Result under comment: an electrode at voltage V₀ faces grounded conductors across a linear dielectric. Its surface Γ moves by a small normal distance vn, counted positive into the dielectric. To first order in vn the capacitance changes by

dC = (1/V₀²) ∮_Γ ε|E|² vn dS.

SI units are used. E = −∇φ is the field before the move, ε the absolute permittivity beside Γ, and n the unit normal pointing from the electrode into the dielectric.

1. On "linear dielectric": the premises

(a) The region Ω between the conductors holds no free charge. Its permittivity is isotropic, independent of the field and piecewise constant. Hence div(ε∇φ) = 0, with φ and the normal component of ε∇φ continuous across dielectric interfaces.

(b) φ = V₀ on Γ and φ = 0 on Γ₀, the union of all grounded surfaces.

(c) Γ is bounded and connected. Conductor surfaces and dielectric interfaces are smooth and keep a positive distance from one another. A thin layer of Ω around Γ, called the collar, therefore has a single constant ε.

(d) Call a function admissible if it has finite energy ∫ε|∇u|² dV and equals V₀ on Γ and 0 on Γ₀. If Ω reaches to infinity, it must also be a limit, in the energy, of such functions that vanish far away. The potential is admissible before and after the move, and the flux of φε∇φ through distant surfaces tends to zero.

For a long structure with a constant cross-section, the same statements hold per unit length: volumes become areas and surfaces become curves.

2. On "moves": what happens to the dielectric

Write vn = t g, where g is a smooth function on Γ and t a small number of either sign. Extend the vector g n from Γ to a smooth vector field ξ that vanishes outside the collar. The map

T(x) = x + tξ(x)

carries Ω onto the new region Ω_t. For small t it is one-to-one, and it leaves Γ₀ and every dielectric interface in place.

The map is a device for bookkeeping, and the dielectric is not strained by it. Where the electrode advances, it replaces dielectric. Where it retreats, the same dielectric fills the space. At each point that is dielectric both before and after, ε is unchanged. Since T shifts points within the collar alone, ε(T(x)) = ε(x).

3. On "capacitance": from charge to energy

Define C = Q/V₀, with Q = ∮_Γ εE·n dS the charge on the electrode. Because div(εE) = 0,

div(φεE) = ∇φ·εE = −ε|E|².

Integrate over Ω. On Γ the outward normal of Ω is −n, on Γ₀ the potential is zero, interface terms cancel by (a), and the distant flux vanishes by (d). This leaves

−V₀Q = −∫_Ω ε|E|² dV,

and therefore

V₀²C = ∫_Ω ε|∇φ|² dV.  (A)

The right side is twice the field energy.

4. On the energy being a minimum

Let u be admissible and put w = u − φ, which vanishes on all conductors. Then

∫ε|∇u|² dV = ∫ε|∇φ|² dV + 2∫ε∇φ·∇w dV + ∫ε|∇w|² dV.

The middle integrand equals div(wε∇φ). Its integral is a boundary term containing w, so it is zero; for unbounded Ω this holds first for w vanishing far away and then in the limit. Hence

∫ε|∇u|² dV = V₀²C + ∫ε|∇(u − φ)|² dV.  (B)

V₀²C is thus the minimum of the energy integral over admissible functions, and φ attains it.

5. On comparing two different regions

The old and new potentials live on different regions, so they are compared after a change of variables. For a function u on Ω_t put U(x) = u(T(x)), a function on Ω. Let D be the matrix with entries D_ij = ∂ξ_i/∂x_j, and F = I + tD. By the chain rule

∇U = Fᵀ(∇u)(T(x)), so (∇u)(T(x)) = F⁻ᵀ∇U.

The volume element gains the factor det F, which is positive for small t. The energy integral over Ω_t becomes

∫_Ω ε ∇U·A∇U dV, with A = (det F) F⁻¹F⁻ᵀ.

U equals V₀ on the old Γ and 0 on Γ₀, so the admissible functions are the same for every t. All dependence on the move now sits in A. From det F = 1 + t div ξ + O(t²) and F⁻¹ = I − tD + O(t²),

A = I + tB + O(t²), B = (div ξ)I − D − Dᵀ.  (C)

Since ξ is smooth and vanishes outside a bounded collar, the O(t²) term is bounded by one constant times t² at all points.

6. On leaving out the change of the potential

The new potential, carried back to Ω by T, changes with t, yet its change does not enter the first derivative. The minimum property proves this without assuming that the potential can be differentiated with respect to t.

Let m(t) = V₀²C(t), let U_t be the minimiser for A, and define

b(U) = ∫_Ω ε∇U·B∇U dV, N = (∫_Ω ε|∇(U_t − φ)|² dV)^½.

K denotes a constant independent of t, which may grow from line to line.

Upper bound. Insert the old potential φ into the new energy:

m(t) ≤ m(0) + t b(φ) + Kt².  (D)

So m(t) is bounded. For small t, A is at least half the identity, so the energies ∫ε|∇U_t|² dV are bounded too.

Lower bound. Insert U_t into the old energy. By (B) that energy is m(0) + N², and by (C) it is at most m(t) − t b(U_t) + Kt². Thus

m(0) + N² ≤ m(t) − t b(U_t) + Kt².  (E)

Size of N. Since b is quadratic with bounded coefficients and the energies are bounded, |b(U_t) − b(φ)| ≤ KN. Adding (D) and (E) gives N² ≤ K|t|N + Kt². An inequality N² ≤ pN + q with p, q ≥ 0 implies N ≤ p + √q, so N ≤ K|t|.

Conclusion. With this bound, (E) yields m(t) − m(0) ≥ t b(φ) − Kt². Together with (D),

m(t) − m(0) = t b(φ) + O(t²).  (F)

No step divided by t, so (F) holds for both signs of t. It also covers a g that changes sign along Γ.

7. On passing from the volume to the surface

Written out, (C) gives

b(φ) = ε ∫ [(div ξ)|∇φ|² − 2∇φ·D∇φ] dV,

where the integral runs over the collar and ε is its constant value. The integrand is the divergence of

P = |∇φ|²ξ − 2(ξ·∇φ)∇φ.

To see this, differentiate each part. The first gives

div(|∇φ|²ξ) = (div ξ)|∇φ|² + ξ·∇|∇φ|².

In the second, the collar has Δφ = 0, so

div[(ξ·∇φ)∇φ] = ∇φ·∇(ξ·∇φ) = ∇φ·D∇φ + ½ξ·∇|∇φ|².

Subtracting twice the second line from the first cancels the terms with ξ·∇|∇φ|² and leaves the integrand of b(φ).

Since Γ is smooth and φ is constant on it, elliptic regularity makes φ smooth up to Γ. The divergence theorem therefore applies. P vanishes at the outer edge of the collar, and on Γ the outward normal of Ω is −n:

b(φ) = −ε ∮_Γ [|∇φ|² ξ·n − 2(ξ·∇φ)(n·∇φ)] dS.

Because φ is constant along Γ, its gradient there is ∇φ = (n·∇φ)n. Hence (ξ·∇φ)(n·∇φ) = |∇φ|² ξ·n. With ξ·n = g the bracket equals −|∇φ|² g, so

b(φ) = ∮_Γ ε|E|² g dS.

Insert this into (F), divide by V₀² and write vn = t g:

C(t) − C(0) = (1/V₀²) ∮_Γ ε|E|² vn dS + O(t²).

The first-order part is the stated result.

8. On the plus sign

An advancing electrode removes dielectric volume, and with it the energy stored there. This suggests a minus sign. The missing part is the change of field in the volume that remains.

For this comment, suppose also that the potential is differentiable in t, with derivative φ′ at a fixed point. The condition φ_t(x + t g n) = V₀ on Γ, differentiated at t = 0, gives φ′ = −g ∂φ/∂n. The derivative of ∫ε|∇φ|² dV then has two parts:

lost volume: −∮_Γ ε|E|² g dS,

changed field: 2∫ε∇φ·∇φ′ dV = −2∮_Γ φ′ ε ∂φ/∂n dS = +2∮_Γ ε|E|² g dS.

Their sum is +∮_Γ ε|E|² g dS, in agreement with comment 7. Keeping φ fixed in space reverses the sign of the derivative.

9. On the missing factor ½

The field energy is ½V₀²C. At fixed voltage it rises by ½V₀² dC, which equals ½∮_Γ ε|E|² vn dS. The voltage source meanwhile delivers V₀ dQ = V₀² dC. Setting V₀² dC equal to the rise of field energy would halve the derivative.

10. On what a simulator has to compute

E is proportional to V₀, so V₀ cancels from dC. The weight ε|E|²/V₀² is fixed by one solution of the unmoved problem. The same solution therefore serves every smooth displacement vn, and each further shape parameter costs one surface integral. The weight is nowhere negative, so an electrode that advances everywhere cannot lower C to first order.

11. A tungsten contact beside a silicon nitride spacer

Model. A long round contact of radius a stands parallel to a flat grounded gate wall. The tungsten is treated as an equipotential conductor. The nitride is modelled as a uniform dielectric filling the whole half-space x > 0 beside the wall x = 0. The contact axis is at x = h, y = 0, with h > a. All capacitances are per unit length.

Potential. Put c = √(h² − a²) and u = arcosh(h/a). Let r₁ and r₂ be the distances from the points (−c, 0) and (c, 0). Then

φ = (V₀/u) ln(r₁/r₂).

Both points lie outside the dielectric: the first is behind the wall, and the second is inside the contact because h − c = a²/(h + c) < a. So Δφ = 0 in the dielectric. On the wall r₁ = r₂ and φ = 0.

On the contact surface let θ be the angle measured from the direction towards the wall, so that x = h − a cos θ and y = a sin θ. With c² = h² − a²,

r₁² = 2(h + c)(h − a cos θ), r₂² = 2(h − c)(h − a cos θ).

Their ratio is (h + c)/(h − c) = (h + c)²/a², so ln(r₁/r₂) = ln[(h + c)/a] = u and φ = V₀ there. Far away φ falls as 1/r and |E| as 1/r². The flux of φε∇φ through a distant half-circle then falls as 1/r², and so does the energy error made by cutting φ off at radius r. Premise (d) is met.

Surface field. The gradient of ln(r₁/r₂) has magnitude 2c/(r₁r₂), and on the contact r₁r₂ = 2a(h − a cos θ). Hence

|E| = V₀c / [u a (h − a cos θ)].

Capacitance. The integral of dθ/(h − a cos θ) over a full turn is 2π/c. Integrating ε|E| a dθ and dividing by V₀ gives

C = 2πε/u.

Displacements. Let the contact shift by s towards the wall and let its radius grow by q. To first order vn = s cos θ + q. Differentiating the integral 2π/√(h² − a²) with respect to a and to h gives, over a full turn,

∫ cos θ dθ/(h − a cos θ)² = 2πa/c³,

∫ dθ/(h − a cos θ)² = 2πh/c³.

The shape derivative is therefore

dC = (ε/V₀²) ∫ |E|² vn a dθ = [2πε/(u²c)] [s + (h/a) q].  (G)

Check. Differentiating C = 2πε/arcosh(h/a) directly gives ∂C/∂h = −2πε/(u²c) and ∂C/∂a = 2πεh/(u²ac). With dh = −s and da = q this reproduces (G), including its signs.

Consequence for calibration. To first order, one capacitance reading determines the combination s + (h/a)q. It does not separate an overlay error s from a radius error q.

Numbers. Take a radius a = 10 nm, a nitride gap h − a = 8 nm and a shift s = 0.5 nm towards the gate, with q = 0. The relative permittivity of the model nitride is assumed to be 7. Then h = 18 nm, c = 15.0 nm and u = 1.19.

Capacitance before the shift: 3.26 × 10⁻¹⁰ F/m
Change from the shape derivative: 9.14 × 10⁻¹² F/m
Change from the closed form, C(h − s) − C(h): 9.61 × 10⁻¹² F/m

The first-order value falls short of the closed-form change by 4.8 % of that change. Halving the shift divides this shortfall, taken in F/m, by 4.11; a purely quadratic remainder would give 4. By (G), a radius growth of 0.278 nm without any shift has the same first-order effect as the 0.5 nm shift.

The closed-form curve lies above the straight line of the shape derivative for shifts in either direction and touches it at s = 0. Both show the change of capacitance as a percentage of C(h), plotted against the shift s, with the radius a = 10 nm and the initial gap h − a = 8 nm held fixed and q = 0. The first-order value thus understates the gain when the contact approaches the gate and overstates the loss when it recedes.

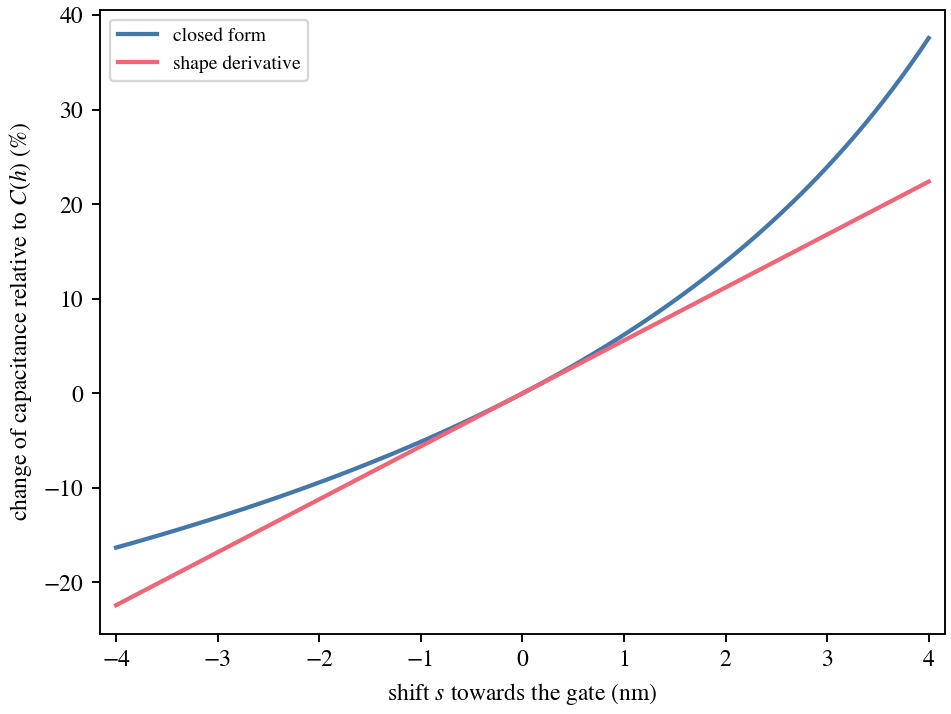

